QUESTION

How do I get the Debye frequency of a hexagonal metal from its elastic constants?

For an isotropic solid the density of states at low frequency follows from one longitudinal and one transverse sound velocity. In a hexagonal crystal the velocities depend on the angle θ to the c axis. Which average enters, is it taken over phase or group velocities, and may I use the velocities along c alone?

My test case is a model wiring metal with a hexagonal close-packed lattice. All its parameters are assumed:

C₁₁ = 300 GPa, C₁₂ = 140 GPa, C₁₃ = 100 GPa, C₃₃ = 350 GPa, C₄₄ = 60 GPa
atomic mass M = 60 amu, atoms per volume n = 9 × 10²² cm⁻³

ANSWER

The average is that of v⁻³ over all directions, with v the phase velocity. The six problems below derive this and end with your metal.

Conventions: g(ω) is the number of modes per unit angular frequency in a crystal of volume V, with periodic boundary conditions. The phase velocity of branch j in the direction k̂ is v_j(k̂) = ω/k for k → 0. Angle brackets ⟨ ⟩ denote the mean over the full solid angle.

Premises: the crystal is harmonic, and V is so large that sums over wavevectors become integrals. The acoustic frequencies vanish at k = 0 and nowhere else in the Brillouin zone, while the optical ones stay above some positive frequency. As k → 0, both ω_j/k and ∂ω_j/∂k at fixed direction tend to v_j(k̂) > 0, uniformly over directions, and the v_j have a positive lower bound.

PROBLEM 1. Find g(ω) of one acoustic branch as ω → 0. Does the group velocity change the answer?

Solution. Allowed wavevectors have the density V/(2π)³. In the direction k̂, the modes below ω fill the ray from k = 0 to k = ω/v(k̂). Their number is therefore

N(ω) = V/(2π)³ ∫dΩ ∫₀^(ω/v) k² dk = V/(2π)³ ∫dΩ ω³/(3v³) = V ω³ ⟨v⁻³⟩/(6π²).

The derivative with respect to ω is

g(ω) = V ω² ⟨v⁻³⟩/(2π²).

The premise on ∂ω/∂k makes this the leading term of g itself, and not just of N.

The group velocity ∇ω appears in the equivalent surface formula g = V/(2π)³ ∫dS/|∇ω|, taken over the surface of constant ω. A surface element seen from the origin under dΩ has the area dS = k² dΩ |∇ω|/(k̂·∇ω), so

dS/|∇ω| = k² dΩ/(k̂·∇ω).

Since ω = v(k̂)k is homogeneous of degree one in k, Euler's theorem gives k̂·∇ω = ω/k = v. The integrand becomes ω² dΩ/v³, as before. The group velocity is fully accounted for, and the phase velocity is what remains.

PROBLEM 2. How does g scale with ω in d dimensions?

Solution. Replace V/(2π)³ by V_d/(2π)^d, with V_d the d-dimensional volume, and k² dk by k^(d−1) dk. The full solid angle is S_d = 2π^(d/2)/Γ(d/2), with Γ the gamma function here. The steps of Problem 1 then give, for each acoustic branch,

g(ω) = V_d S_d ω^(d−1) ⟨v^(−d)⟩/(2π)^d.

Anisotropy changes the prefactor and leaves the power ω^(d−1) as it is. For d = 3, S₃ = 4π returns the result of Problem 1.

PROBLEM 3. Add the three acoustic branches, define one velocity v_D that gives the same g, and find the Debye cutoff.

Solution. By the premises, optical branches contribute nothing at sufficiently low ω. The sum is

g(ω) = V ω²/(2π²) · Σ_j ⟨v_j⁻³⟩.

Define v_D by

Σ_j ⟨v_j⁻³⟩ = 3/v_D³, so that g(ω) = V ω²/(2π²) · 3/v_D³.

The Debye model extends this law up to a frequency ω_D, chosen so that the total number of modes is three per atom:

(1/V) ∫₀^(ω_D) g dω = ω_D³/(2π² v_D³) = 3n.

Hence

ω_D = v_D (6π² n)^(1/3).

Here n counts atoms. The close-packed hexagonal cell holds two of them, so this cutoff also makes room for the optical modes. Counting cells instead would divide ω_D by 2^(1/3).

PROBLEM 4. Find the phase velocities in a hexagonal crystal whose stress depends on strain alone.

Solution. The hexagonal elastic tensor is unchanged by any rotation about c, with C₆₆ = (C₁₁ − C₁₂)/2. The velocities therefore depend on θ alone, and k may be put in the xz plane, with z along c. Write s = sin θ and c = cos θ, so k = k(s, 0, c).

For a plane wave with this k, the x component of the equation of motion is

ρ ∂²u_x/∂t² = ∂_x(C₁₁ ∂_x u_x + C₁₃ ∂_z u_z) + ∂_z[C₄₄(∂_z u_x + ∂_x u_z)].

Each pair of space derivatives brings a factor −k² times direction cosines, and the time derivatives bring −ω². Treating y and z in the same way gives the Christoffel equation Γu = ρv²u, where the matrix Γ has the nonzero elements

Γ₁₁ = C₁₁s² + C₄₄c²
Γ₃₃ = C₄₄s² + C₃₃c²
Γ₁₃ = Γ₃₁ = (C₁₃ + C₄₄)sc
Γ₂₂ = C₆₆s² + C₄₄c²

The motion along y separates, with ρv² = Γ₂₂. The other two values of ρv² are the eigenvalues of the 2×2 block in x and z.

PROBLEM 5. Reduce Σ_j ⟨v_j⁻³⟩ to one polar integral that needs no eigenvalues.

Solution. Let μ = cos θ. The velocities are even in μ, so the mean over directions is ∫₀¹ dμ. Measure elastic constants in units of C₄₄ and velocities in units of v₀ = √(C₄₄/ρ):

a = C₁₁/C₄₄, b = C₃₃/C₄₄, p = C₁₃/C₄₄, r = C₆₆/C₄₄.

The y branch can be integrated in closed form:

∫₀¹ dμ [r(1−μ²) + μ²]^(−3/2) = [ μ/(r√(r(1−μ²) + μ²)) ]₀¹ = 1/r.

For the 2×2 block, call the scaled eigenvalues λ₁ and λ₂, their sum T and their product Q², with Q > 0. From the trace and determinant,

T = 1 + a(1−μ²) + bμ²
Q² = a(1−μ²)² + bμ⁴ + (ab − p² − 2p)μ²(1−μ²).

We need λ₁^(−3/2) + λ₂^(−3/2). The square roots of the eigenvalues have the product Q and the sum √(T + 2Q). The identity x³ + y³ = (x + y)[(x + y)² − 3xy] then gives

λ₁^(−3/2) + λ₂^(−3/2) = √(T + 2Q) (T − Q)/Q³.

The complete result is

Σ_j ⟨v_j⁻³⟩ = v₀⁻³ (1/r + J), J = ∫₀¹ dμ √(T + 2Q) (T − Q)/Q³,

v_D = v₀ [3/(1/r + J)]^(1/3).

Check: an isotropic solid has b = a, p = a − 2 and r = 1. Then T = 1 + a and Q = √a, and the integrand reduces to 1 + a^(−3/2). The sum becomes v₀⁻³(2 + a^(−3/2)), which is two transverse branches plus one longitudinal branch.

PROBLEM 6. Apply this to the model wiring metal. Find v_D, ω_D and the Debye temperature Θ = ħω_D/k_B. How many modes lie below 0.1 THz in a cube of edge 1000 nm, if the low-frequency law holds up to there? What would the c-axis velocities alone have given?

Solution. The density is ρ = nM = 8.97 g/cm³, and C₆₆ = 80.0 GPa. The velocity unit is v₀ = 2.59 km/s. The ratios are

a = 5.00, b = 5.83, p = 1.67, r = 1.33.

The coefficient ab − p² − 2p = 23.1 is positive, so Q² > 0 at every angle. Since T > 0 too, both eigenvalues of the block are positive and all velocities are real.

The two parts of the sum are

1/r = 0.750 (y branch)
J = 0.726 (the other two branches, by numerical integration)

They give

v_D = 3.28 km/s
ω_D = 5.72 × 10¹³ rad/s
Θ = 437 K

For the cube, integrate the law of Problem 3 up to ω = 2πν with ν = 0.1 THz:

N = V ω³/(2π² v_D³) = 3.57 × 10⁵ modes.

Along c, μ = 1 and the scaled eigenvalues are 1, 1 and b. Using these values for every direction would replace 1/r + J by 2 + b^(−3/2), and v_D would come out as 2.93 km/s. That is 11 percent too low for this model. Because ω_D and Θ are proportional to v_D at fixed n, they would be too low by the same percentage.

Compared with the full v_D, the value [3/Σ_j v_j⁻³]^(1/3) from a single direction is plotted against μ = cos θ, with the elastic constants and density of the model metal held fixed. It lies below v_D both in the basal plane (μ = 0) and along c (μ = 1), where it is lowest, and above v_D at intermediate angles. Equal intervals of μ cover equal solid angles, so the directions close to c, where the value is lowest, make up only a small part of the average.

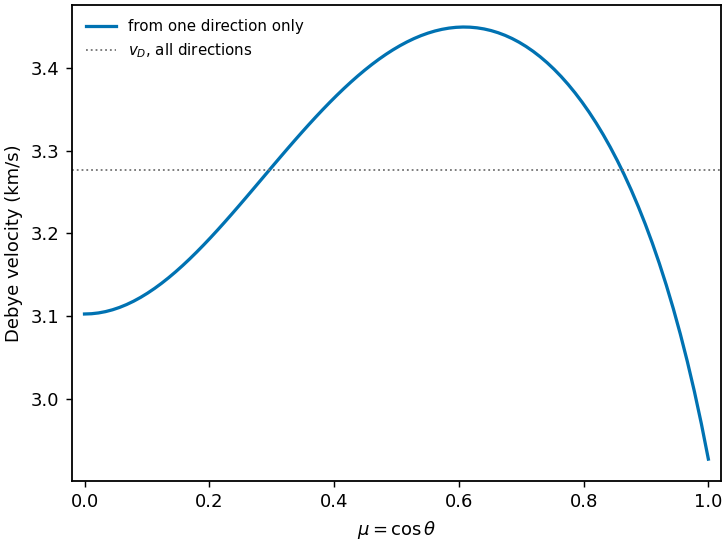

So for your metal the c axis alone does not suffice. Average v⁻³ over the polar angle, add the three branches, and set the sum equal to 3/v_D³.